Ring summation in one density mode

Student: The ring diagrams look like an arbitrary selection. Why should their sum obey a closed equation?

Lecturer: The closed equation comes before any selection. Take zero temperature and ħ = 1. Define χ by δn = χU, where U is an external potential energy and δn the induced density. Call a diagram of χ reducible if cutting one Coulomb line v separates its two density vertices, and let the polarisation P be the sum of the irreducible ones. Read from the left, a reducible diagram has a unique first such line, with a diagram of P before it and any diagram of χ after it. With matrix products in position at fixed frequency ω,

χ = P + Pvχ.  (1)

Student: That is a density response. Where is the screening?

Lecturer: A test charge feels U + vδn, so the inverse dielectric function is ε⁻¹ = 1 + vχ. By (1),

(1 − vP)(1 + vχ) = 1 + v(χ − P − Pvχ) = 1,

so ε = 1 − vP. The screened interaction W = ε⁻¹v obeys εW = v, hence

W = v + vχv = v + vPW.  (2)

Student: I still see no rings.

Lecturer: The random phase approximation (RPA) is the premise P = χ₀ = −iGG, one bubble of free Green's functions. Model a Si inversion layer as a uniform sheet of zero thickness on a neutralising background, with density n, mass m and degeneracy g. In Gaussian units v = 2πe²/(κq), where κ is the mean of the dielectric constants on the two sides. Uniformity makes the matrices diagonal in the wavevector q, and iterating (1) strings the rings together:

χ = χ₀ + χ₀vχ₀ + … = χ₀/(1 − vχ₀).  (3)

The time-ordered G(k,E) is 1/(E − ξ_k + i0 sgn ξ_k), with ξ_k = (k² − k_F²)/(2m) and k_F² = 4πn/g. Write Δ_k = ξ_(k+q) − ξ_k, let f_k be the occupation, and take ω ≥ 0 just above the real axis. The frequency integral in the bubble gives (f_k − f_(k+q))/(ω − Δ_k). Substituting k → −k − q in the second term yields

χ₀ = −ig ∫ d²k dE/(2π)³ G(k+q,E+ω) G(k,E)
 = g ∫ d²k/(2π)² f_k 2Δ_k/(ω² − Δ_k²).  (4)

Student: I distrust infinite sums. Show me something I can solve without one.

Lecturer: Each k in (4) contributes one pole in ω². Keep a single pole, of energy Δ and weight S, by taking one oscillator. Let ρ and U be the amplitudes of density and potential in one normalised wave cos(q·r), and let [ρ, p] = i:

H = Sp²/2 + Δ²ρ²/(2S) + vρ²/2 + Uρ.

The third term is the Coulomb energy of that wave. Heisenberg's equations are linear and give d²ρ/dt² = −(Δ² + vS)ρ − SU. For a drive at frequency ω,

χ = S/(ω² − Ω²),  Ω² = Δ² + vS.  (5)

Setting v = 0 gives this model's χ₀ = S/(ω² − Δ²).

Student: You could have hidden an approximation in P.

Lecturer: Then extract P from the solution. Equations (1) and (5) give 1/P = 1/χ + v = (ω² − Δ²)/S. Thus P = χ₀ at any coupling, and (3) is exact for this oscillator. Also

ε = 1 − vχ₀ = (ω² − Ω²)/(ω² − Δ²),

W = v + v²S/(ω² − Ω²) = v/ε,

in agreement with (2). The zero of ε is the pole of χ and W: the plasmon, at Ω.

Student: What ties S and Δ to the electrons?

Lecturer: Two limits of (4). At large ω, 2Δ_k averages to q²/m over the Fermi disc, so χ₀ → nq²/(mω²). At ω = 0 and q < 2k_F, the principal-value angular integral vanishes for k > q/2, leaving

χ₀ = −[2gm/(πq)] ∫ k dk/√(q² − 4k²) = −gm/(2π) ≡ −D,

with k running from 0 to q/2. Matching both limits fixes S = nq²/m and Δ² = S/D. With q_s = gme²/κ we have vD = q_s/q, so

Ω² = Δ² + 2πne²q/(κm),

ε(0) = 1 + q_s/q,  W(0) = 2πe²/[κ(q + q_s)].

Student: Give me numbers.

Lecturer: Take the compiled static dielectric constant of Si, 11.7 (Ioffe Institute, 300 K), and use it unchanged at zero temperature and at every frequency. Assume an oxide constant of 4, a mass of 0.2 electron masses, g = 4 and n = 2 × 10¹² cm⁻². Then κ = 7.85, k_F = 0.251 nm⁻¹ and q_s = 1.93 nm⁻¹.

At q = 0.05 nm⁻¹, which is below 2k_F, the interaction lifts the model's mode from Δ = 3.38 meV to Ω = 21.2 meV. Static screening, with ε(0) = 39.5, reduces v = 23.1 eV nm² to W(0) = 0.583 eV nm².

Student: Then the ratio of your series at zero frequency is vχ₀ = −38.5. It diverges!

Lecturer: It does, since the series needs |vχ₀| < 1. At ω/Ω = 2 the ratio is 0.245, and the sums of two, three and four terms give χ/χ₀ = 1.245, 1.305 and 1.320, approaching the value 1.325 from (5). But we derived (5) without expanding, so the closed form in (3) holds where the series diverges too. At ω = 0, (5) gives 1 + vχ = 0.0253, the reciprocal of ε(0).

The partial sums fall ever further below the closed form as ω comes down towards Ω, where vχ₀ reaches 1. The plot shows χ/χ₀ against ω/Ω from (5) and from two, three and four terms of (3), for the same layer at q = 0.05 nm⁻¹. A few rings suffice well above Ω, but every finite sum stays finite at Ω and so misses the plasmon pole.

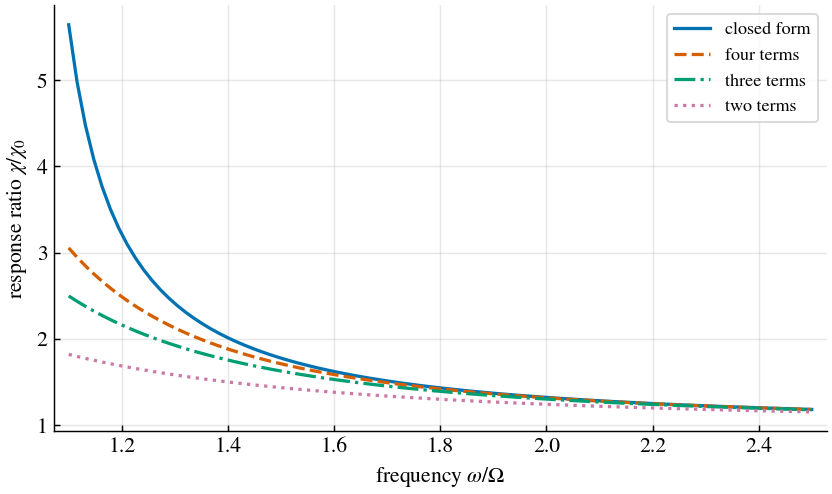

Student: So is RPA exact for the electrons as well?

Lecturer: That does not follow. Equations (1) and (2) hold with the full P. For electrons, P also contains bubbles with Coulomb lines inside them, which (3) omits by premise. For the oscillator, P = χ₀ is a result.